Dear colleague,

When GaAs loses arsenic and its surface recedes during a silicon diffusion, the junction depth below the momentary surface has an upper limit. With recession speed v, diffusion coefficient D, surface concentration C₀ and background C_B, that limit is

x_max = (D/v) ln(C₀/C_B).

The derivation below also gives the approach to this limit in time.

PREMISES AND CONVENTIONS

The crystal is a half-space, and all quantities vary along its depth alone. Its lattice is at rest. The depth z is fixed to the lattice and starts at the original surface. From t = 0 the crystal boundary moves inward at constant speed v > 0, so it lies at z = vt. The depth below the momentary boundary is

x = z − vt, with x ≥ 0.

Let C(x,t) be the silicon concentration per volume of crystal. I take D as constant in space, time and concentration. The crystal contains no silicon at the start, the boundary is held at C₀ for t > 0, and C stays bounded at large x.

The background is a uniform, immobile acceptor concentration C_B, with 0 < C_B < C₀. Every diffused silicon atom is taken to act as a donor. The junction depth x_j is the value of x at which C = C_B.

STEP 1: THE EQUATION BELOW THE MOVING SURFACE

At fixed z, Fick's second law equates the time derivative of the concentration to D times its second depth derivative. Since x = z − vt, a point at fixed z has ∂x/∂t = −v. The chain rule therefore turns the time derivative at fixed z into ∂C/∂t − v ∂C/∂x. Depth derivatives are unchanged, and so

∂C/∂t = D ∂²C/∂x² + v ∂C/∂x.

The conditions are C(x,0) = 0 for x > 0 and C(0,t) = C₀ for t > 0.

STEP 2: LAPLACE TRANSFORM IN TIME

For p > 0 define Ĉ(x,p) = ∫₀^∞ exp(−pt) C(x,t) dt. Because the initial concentration is zero, the equation becomes

p Ĉ = D Ĉ″ + v Ĉ′, with Ĉ(0,p) = C₀/p.

Primes denote derivatives with respect to x. A trial solution exp(−λx) requires Dλ² − vλ − p = 0. The product of the two roots is −p/D, so one root is positive and the other negative. The negative root gives a term that grows with x, which boundedness excludes. Hence

p Ĉ = C₀ exp(−λx), with λ = [v + √(v² + 4Dp)]/(2D).

Since C(x,0) = 0, the product p Ĉ is also the transform of the rate ∂C/∂t. It is therefore enough to find the function of time whose transform is C₀ exp(−λx).

STEP 3: THE RATE OF RISE

Put a = x/√D and k = v²/(4D). Then

exp(−λx) = exp[−vx/(2D)] exp[−a√(p + k)].

The inversion needs one integral. For b > 0 let

I = ∫₀^∞ exp(−y² − b²/y²) dy.

Replacing y by b/y gives the same integral with the extra factor b/y² in the integrand. Adding the two forms gives

2I = exp(−2b) ∫₀^∞ (1 + b/y²) exp[−(y − b/y)²] dy.

With w = y − b/y, which runs from −∞ to ∞, the remaining integral is √π. Thus I = (√π/2) exp(−2b).

Now set b = a√p/2 and y = a/(2√t). The result becomes

∫₀^∞ exp(−pt) · a/(2√π t^(3/2)) · exp[−a²/(4t)] dt = exp(−a√p).

Replacing p by p + k multiplies the function of time by exp(−kt). The three exponents then combine into a square:

vx/(2D) + v²t/(4D) + x²/(4Dt) = (x + vt)²/(4Dt).

The rate is therefore

∂C/∂t = C₀ · x/[2√(πD) t^(3/2)] · exp[−(x + vt)²/(4Dt)].

It is positive for every x > 0 and t > 0. At each fixed depth below the momentary surface, the concentration rises throughout the process.

STEP 4: THE LIMITING PROFILE

The final concentration is the integral of the rate over all times. Because the rate is positive, monotone convergence allows this integral to be taken as the limit p → 0 of its transform. In that limit λ → v/D, and

C(x,∞) = C₀ exp(−vx/D).

The flux balance agrees with this. In the limiting profile the diffusion flux entering at x = 0 is −D ∂C/∂x = vC₀. The receding boundary removes silicon at the same rate, vC₀ per area, so the amount in the remaining crystal is constant.

STEP 5: THE PROFILE AT FINITE TIME

Define

A = (x + vt)/(2√(Dt)), B = (x − vt)/(2√(Dt)).

The profile is

C(x,t) = (C₀/2) [erfc A + exp(−vx/D) erfc B].

To prove it, note that A² − B² = vx/D, so exp(−vx/D) exp(−B²) = exp(−A²). The time derivative of the right-hand side is then

−(C₀/√π) exp(−A²) ∂(A + B)/∂t.

Since A + B = x/√(Dt), this equals the rate found in step 3. For x > 0 both A and B tend to +∞ as t → 0, so the expression also starts from zero. The two sides agree at the start and have the same rate, hence they are equal.

STEP 6: FROM PROFILE TO MAXIMUM DEPTH

Differentiation with respect to x gives

∂C/∂x = −C₀ {exp(−A²)/√(πDt) + [v/(2D)] exp(−vx/D) erfc B}.

Both terms in the braces are positive. At any t > 0 the profile thus falls steadily from C₀ at the surface to zero at large depth, and it crosses C_B once. There is one junction depth x_j(t).

Because C rises with time at fixed x, x_j also rises. At every finite time C lies below its limiting profile, so x_j lies below the depth where C₀ exp(−vx/D) = C_B. Taking the logarithm gives that depth:

x_max = (D/v) ln(C₀/C_B).

Conversely, at any chosen depth smaller than x_max the limiting concentration exceeds C_B. After a sufficient time C(x,t) exceeds C_B there too, and the junction has passed that depth. Hence x_j tends to x_max from below, and x_max is the least upper bound.

The limit refers to depth below the momentary surface. Below the original surface the junction lies at z_j = vt + x_j, which grows without bound as long as the recession continues in the half-space.

NUMERICAL ILLUSTRATION: SILICON IN RECEDING GaAs

Consider a model GaAs crystal with a given acceptor background C_B = 10¹⁶ cm⁻³. The assumed parameters are D = 10⁻¹³ cm²/s, v = 0.05 nm/s and C₀ = 5 × 10¹⁸ cm⁻³. The results belong to this model.

The decay length of the limiting profile is D/v = 200.0 nm. The logarithm is ln(C₀/C_B) = 6.21, and therefore

x_max = 1243 nm.

For finite times, use q = vx/D and τ = v²t/D. The junction condition becomes

½ {erfc[(q + τ)/(2√τ)] + exp(−q) erfc[(q − τ)/(2√τ)]} = C_B/C₀.

Its root q gives x_j = qD/v. For comparison, a surface at rest has v = 0 and C = C₀ erfc[x/(2√(Dt))]. Its junction depth x_rest follows from setting this profile equal to C_B.

After 4000 s:
removed thickness vt = 200.0 nm
x_j = 695.7 nm
x_rest = 874.0 nm

After 16000 s:
removed thickness vt = 800.0 nm
x_j = 1068 nm
x_rest = 1748 nm

After 64000 s:
removed thickness vt = 3200 nm
x_j = 1239 nm
x_rest = 3496 nm

At the second time the junction under a resting surface would already be deeper than x_max, while the junction under the receding surface is still above that limit. At the third time x_j has reached 99.7 % of x_max. If the specification demands a junction deeper than 1243 nm below the final surface, a longer anneal with these parameters cannot meet it. At unchanged D, C₀ and C_B, halving the recession speed doubles the limit to 2486 nm.

The junction under the receding surface levels off towards x_max, while the junction under a resting surface passes this depth and continues to deepen. The curves give x_j and x_rest against time for D = 10⁻¹³ cm²/s, C₀ = 5 × 10¹⁸ cm⁻³ and C_B = 10¹⁶ cm⁻³, with v = 0.05 nm/s for the receding surface. The horizontal line marks x_max.

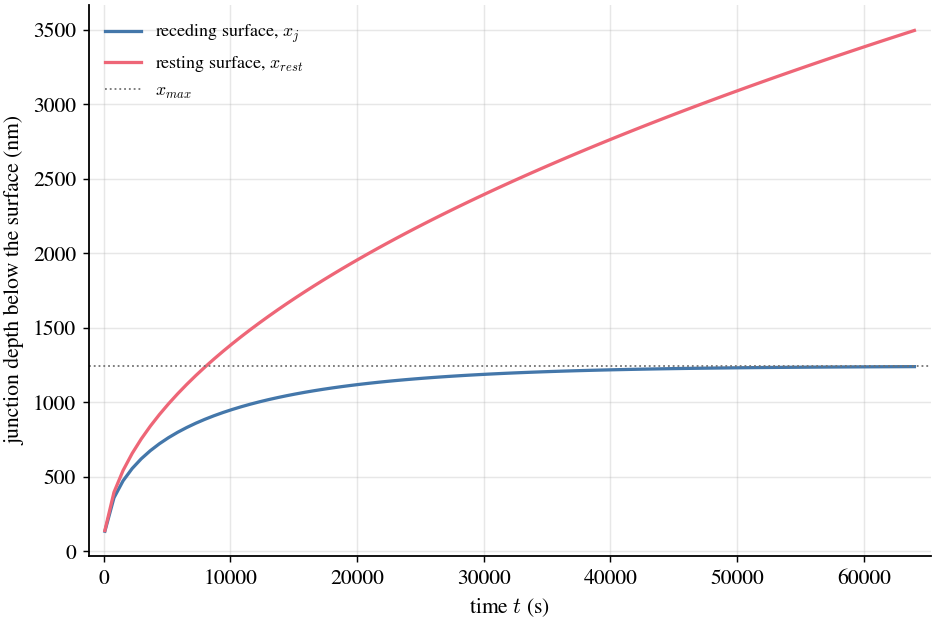

